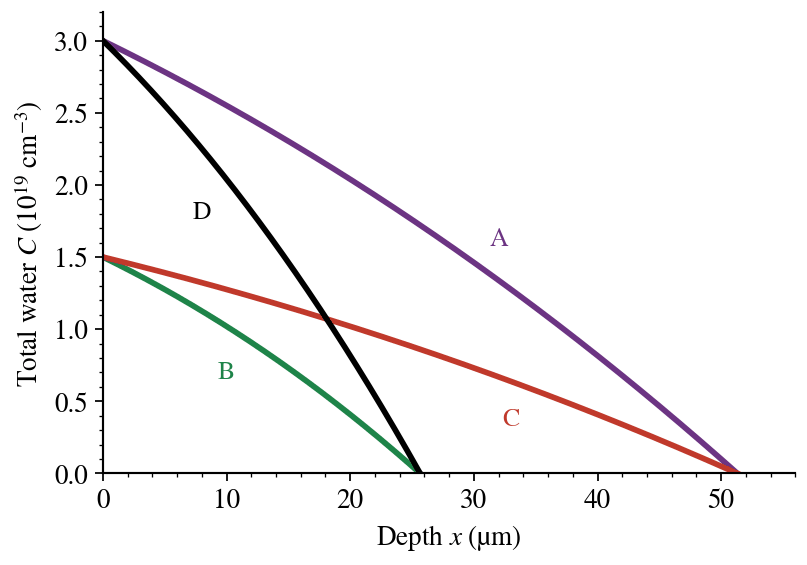

The curves are model profiles of water that has entered initially dry silica glass from steam at 1000 °C, using rough typical values for the material. Steam holds the surface concentration $C_s$ fixed. Exposure lasted 1 h for D, 2 h for B, 4 h for A and 8 h for C.

Follow A and C down to the depth axis. They start from different surface concentrations and ran for different times, yet they end at the same place. B and D make a second such pair. With a constant diffusivity, depth would depend on time alone, and C would reach $\sqrt{2}$ times as deep as A at any given fraction of $C_s$.

Here the diffusivity is proportional to the local water concentration. Most of the water is bound to the network as immobile OH; only the few intact molecules move, and their share of the total grows in proportion to that total. Twice the surface concentration therefore does the work of twice the time, and the depth $x_f$ of the edge obeys

$$x_f\propto\sqrt{C_s\,t}.$$

Halving $C_s$ from A to C is paid for by doubling $t$.

All four profiles are one shape, stretched in height and depth, so the water taken up per unit area, the area under a curve, scales as $C_s x_f$. Compare C with D, the two curves that cross: one has half the height and twice the reach of the other. They hold equal amounts of water, differently spread.

Now take a case that is not drawn: the same glass and temperature, a surface held at $1.0\times10^{19}\ \mathrm{cm^{-3}}$, and 27 h of steam. Relative to D, the product $C_s t$ is $(1.0\times27)/(3.0\times1)=9$ times larger. Read where D meets the axis and triple it: the new edge lies beyond the right end of the plot. The surface concentration is a third of D's, so the uptake is again that of C and D.

In real glass the reaction that binds the water takes time, which blurs the sharp foot of each curve; the scaling needs depths much larger than that blur.